\section*{Oxygen atoms recombining in a trench of 20 segments}

\subsection*{Problem}

A trench is divided along its depth into $N=20$ segments, represented by nodes $1,2,\dots,N$. Node $0$ is the exterior and node $N$ is the bottom. An oxygen atom enters at node $1$. At each visited node, the first one included, it meets the wall once and is lost by recombination with the assumed probability $p=0.002$. A surviving atom steps to one of the two neighbouring nodes with equal probability. At node $N$ a survivor steps to node $N-1$ with certainty. An atom that reaches node $0$ has escaped and does not return.

The distance between neighbouring nodes is an assumed $a=50\ \mathrm{nm}$. The flux of atoms entering node $1$, counted per unit area of the trench mouth, is an assumed $J=100\ \mathrm{nm^{-2}\,s^{-1}}$. The surface is in a steady state, and every two lost atoms leave as one $\mathrm{O_2}$ molecule, which takes no further part.

Find
\begin{enumerate}
\item the escape probability $E_1$ and the effective recombination probability $s$ of the trench;
\item the flux of atoms lost and the flux of $\mathrm{O_2}$ formed, per unit mouth area;
\item the mean number of wall visits per entering atom, and their distribution over depth;
\item the value that $s$ would approach in an infinitely deep trench with the same $p$.
\end{enumerate}

\subsection*{Solution, with comments}

\paragraph{``Condition on the first step.''}
Let $E_n$ be the probability of escape for an atom that has just arrived at node $n$ and has not yet met the wall there. It survives the visit with probability $1-p$. After its step it has just arrived at a neighbour, and its future depends on that neighbour alone. Hence
\begin{equation}
E_n=\frac{1-p}{2}\left(E_{n-1}+E_{n+1}\right),\qquad 1\le n\le N-1,
\end{equation}
with $E_0=1$, because an atom at node $0$ has already escaped.

The words ``just arrived'' fix the counting. If the atom started at node $1$ without a first wall visit, one factor $1-p$ would be missing, and its escape probability would be $E_1/(1-p)$.

\paragraph{``The bottom reflects.''}
At node $N$ every survivor moves to $N-1$, so
\begin{equation}
E_N=(1-p)\,E_{N-1}.
\end{equation}
This is the interior equation at $n=N$ if a fictitious node $N+1$ is given the value $E_{N+1}=E_{N-1}$. The mirror therefore lies on node $N$ itself, and the solution must be even about $n=N$.

\paragraph{``Try a power.''}
Inserting $E_n=r^n$ in the interior equation and dividing by $r^n$ gives
\begin{equation}
r+\frac1r=\frac{2}{1-p}.
\end{equation}
For $0<p<1$ the right side exceeds $2$, so the two roots are real, positive and reciprocal. Writing them as $e^{q}$ and $e^{-q}$ with $q>0$ turns the condition into
\begin{equation}
\cosh q=\frac{1}{1-p},\qquad \sinh q=\frac{\sqrt{p(2-p)}}{1-p}.
\end{equation}
Since $e^q=\cosh q+\sinh q$, it follows that
\begin{equation}
q=\ln\frac{1+\sqrt{p(2-p)}}{1-p}.
\end{equation}

\paragraph{``Hence the hyperbolic cosine.''}
The combination of $e^{qn}$ and $e^{-qn}$ that is even about $n=N$ is proportional to $\cosh[(N-n)q]$. The condition $E_0=1$ fixes the factor:
\begin{equation}
E_n=\frac{\cosh[(N-n)q]}{\cosh(Nq)},\qquad
E_1=\frac{\cosh[(N-1)q]}{\cosh(Nq)}.
\end{equation}
The bottom condition can be checked directly. Here $E_N=1/\cosh(Nq)$ and $E_{N-1}=\cosh q/\cosh(Nq)$, and their ratio is $1/\cosh q=1-p$.

No second solution exists. The difference $d_n$ of two solutions has $d_0=0$, and each equation gives $|d_n|\le(1-p)\max_k|d_k|$. Taking the largest $|d_n|$ on the left shows that it is zero.

\paragraph{``The effective sticking is one minus this.''}
This step needs the fact that no atom wanders in the trench for ever. The probability of surviving $k$ wall visits is $(1-p)^k$, which tends to zero as $k$ grows. Escape and recombination thus exhaust the outcomes, and $s=1-E_1$. The identity for a difference of two hyperbolic cosines gives a form without subtraction of nearly equal numbers:
\begin{equation}
s=1-E_1=\frac{2\sinh\!\left[\left(N-\tfrac12\right)q\right]\sinh(q/2)}{\cosh(Nq)}.
\end{equation}

\paragraph{Part 1: numbers.}
With the data of the problem,
\begin{equation}
q=\operatorname{arcosh}\frac{1}{1-0.002}=0.06330,\qquad Nq=1.266,
\end{equation}
and therefore
\begin{equation}
E_1=0.9480,\qquad s=0.0520.
\end{equation}
All these quantities are dimensionless. The trench as a whole removes an entering atom with a probability 26.0 times that of a single wall visit.

\paragraph{Part 2: from a probability to a flux.}
Each entering atom is lost with probability $s$, so the loss per unit mouth area is
\begin{equation}
J_{\mathrm{loss}}=sJ=0.0520\times 100\ \mathrm{nm^{-2}\,s^{-1}}
=5.20\ \mathrm{nm^{-2}\,s^{-1}}.
\end{equation}
Two lost atoms make one molecule, which gives
\begin{equation}
J_{\mathrm{O_2}}=\tfrac12 sJ=2.60\ \mathrm{nm^{-2}\,s^{-1}}.
\end{equation}
The atoms that return to the exterior carry the flux $E_1J=94.8\ \mathrm{nm^{-2}\,s^{-1}}$.

\paragraph{Part 3: ``How often does the atom meet the wall?''}
Let $v_n$ be the mean number of visits to node $n$ by an atom that enters at node $1$. Each visit causes a loss with probability $p$, and an atom is lost at most once. The mean number of losses is therefore the probability of loss:
\begin{equation}
p\sum_{n=1}^{N}v_n=s,\qquad \sum_{n=1}^{N}v_n=\frac{s}{p}=26.0.
\end{equation}

For the distribution over depth take $N\ge2$ and count arrivals. An interior node receives half of the survivors from each interior neighbour, node $N-1$ receives all survivors from node $N$, and node $1$ receives the entering atom as well. Define $u_n=v_n$ for $1\le n\le N-1$ and $u_N=2v_N$. The doubled last entry absorbs the special step at the bottom, and the arrival balance becomes
\begin{equation}
u_n=\frac{1-p}{2}(u_{n-1}+u_{n+1}),\qquad
u_N=(1-p)u_{N-1},\qquad u_0=\frac{2}{1-p}.
\end{equation}
The value of $u_0$ is chosen so that $(1-p)u_0/2=1$ represents the one entering atom. These are the equations for $E_n$ with another value at node $0$, so $u_n=2E_n/(1-p)$. Explicitly,
\begin{equation}
v_n=\frac{2\cosh q\,\cosh[(N-n)q]}{\cosh(Nq)}\quad(1\le n\le N-1),\qquad
v_N=\frac{\cosh q}{\cosh(Nq)}.
\end{equation}
The local loss per unit mouth area is $R_n=p\,v_n J$. Selected nodes give

\begin{center}
\begin{tabular}{ccc}
node $n$ & $v_n$ & $R_n$ in $\mathrm{nm^{-2}\,s^{-1}}$\\ \hline
1 & 1.90 & 0.380\\
5 & 1.56 & 0.311\\
10 & 1.26 & 0.253\\
15 & 1.10 & 0.220\\
20 & 0.523 & 0.105
\end{tabular}
\end{center}

The last row contains two effects. As $p\to0$, also $q\to0$, and the formulas give $v_n\to2$ above the bottom but $v_N\to1$. This factor of two comes from the stepping rule, since node $N$ has one neighbour to receive atoms from. The effect of recombination is the ratio of each $v_n$ to its lossless value. At the bottom this ratio is $v_N/1=0.523$.

\paragraph{``What length belongs to $q$?''}
With depth $y=na$ measured from the exterior node and $D=Na$, the profile is
\begin{equation}
E(y)=\frac{\cosh[(D-y)/\lambda]}{\cosh(D/\lambda)},\qquad \lambda=\frac{a}{q}.
\end{equation}
Here $D=1000\ \mathrm{nm}$ and $\lambda=790\ \mathrm{nm}$. The number $q$ is thus the node spacing in units of the decay length $\lambda$.

\paragraph{Part 4: ``Let the trench become deep.''}
The addition theorem for $\cosh(Nq-q)$ moves all dependence on $N$ into one function:
\begin{equation}
s=1-\cosh q+\sinh q\,\tanh(Nq).
\end{equation}
At fixed $p$ this rises with $N$, because $\tanh$ rises. Its limit is
\begin{equation}
s_\infty=1-\cosh q+\sinh q=1-e^{-q}=0.0613.
\end{equation}
The trench of 20 segments reaches the fraction $s/s_\infty=0.848$ of this limit.

\paragraph{``For small $p$, multiply by the number of visits.''}
Without recombination the mean number of visits $T_n$ before escape from node $n$ obeys $T_n=1+(T_{n-1}+T_{n+1})/2$ in the interior, with $T_0=0$ and $T_N=1+T_{N-1}$. The solution is $T_n=n(2N-n)$, so $T_1=2N-1$. Recombination can cut a path short but cannot lengthen it. Therefore
\begin{equation}
\frac{s}{p}\le 2N-1,\qquad s\le(2N-1)p=0.0780.
\end{equation}
The product form of $s$ gives equality to first order in $p$: as $q\to0$ it tends to $(2N-1)q^2/2$, while $\cosh q=1/(1-p)$ gives $q^2/2\to p$. For the present data the linear estimate is 1.50 times the value of $s$ found in part 1, and it even exceeds $s_\infty$.

The full result for $s$ bends away from the linear estimate $(2N-1)p$ as $p$ grows and approaches the deep-trench limit $s_\infty$, staying below both. The three quantities are plotted against $p$ for a fixed number of segments $N=20$. The marked value $p=0.002$ lies in the crossover, where neither simple form is accurate.

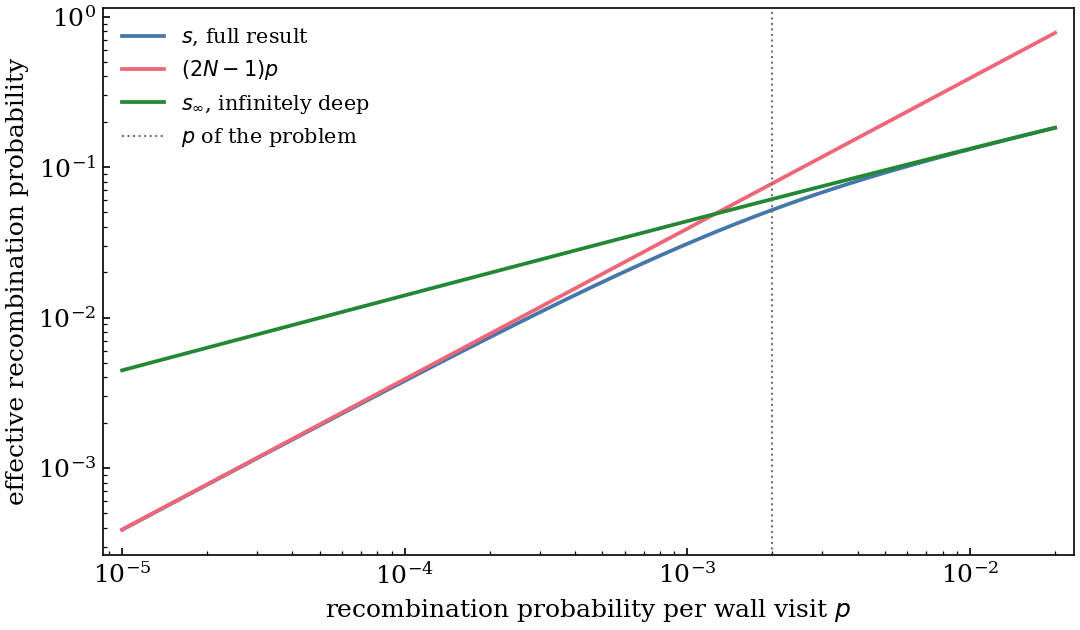

\paragraph{``Reflecting'' has a second meaning.}
Suppose instead that a survivor at node $N$ steps up with probability $\tfrac12$ and otherwise stays for another wall visit. Then $E_N=(1-p)(E_{N-1}+E_N)/2$, which corresponds to $E_{N+1}=E_N$. The mirror now lies halfway between $N$ and $N+1$, and $N$ is replaced by $N+\tfrac12$:
\begin{equation}
E_1'=\frac{\cosh\!\left[\left(N-\tfrac12\right)q\right]}{\cosh\!\left[\left(N+\tfrac12\right)q\right]},\qquad
s'=1-E_1'=0.05254.
\end{equation}
With the rule stated in the problem the value to the same number of figures is $s=0.05201$. The second rule gives the larger loss, since it adds visits at the bottom.

\paragraph{Result.}
For the assumed $p=0.002$ and the stated stepping rule, an entering oxygen atom escapes with probability $E_1=0.9480$ and recombines with probability $s=0.0520$, after a mean of 26.0 wall visits in either case taken together. The trench converts an entering flux of $100\ \mathrm{nm^{-2}\,s^{-1}}$ of atoms into $2.60\ \mathrm{nm^{-2}\,s^{-1}}$ of $\mathrm{O_2}$.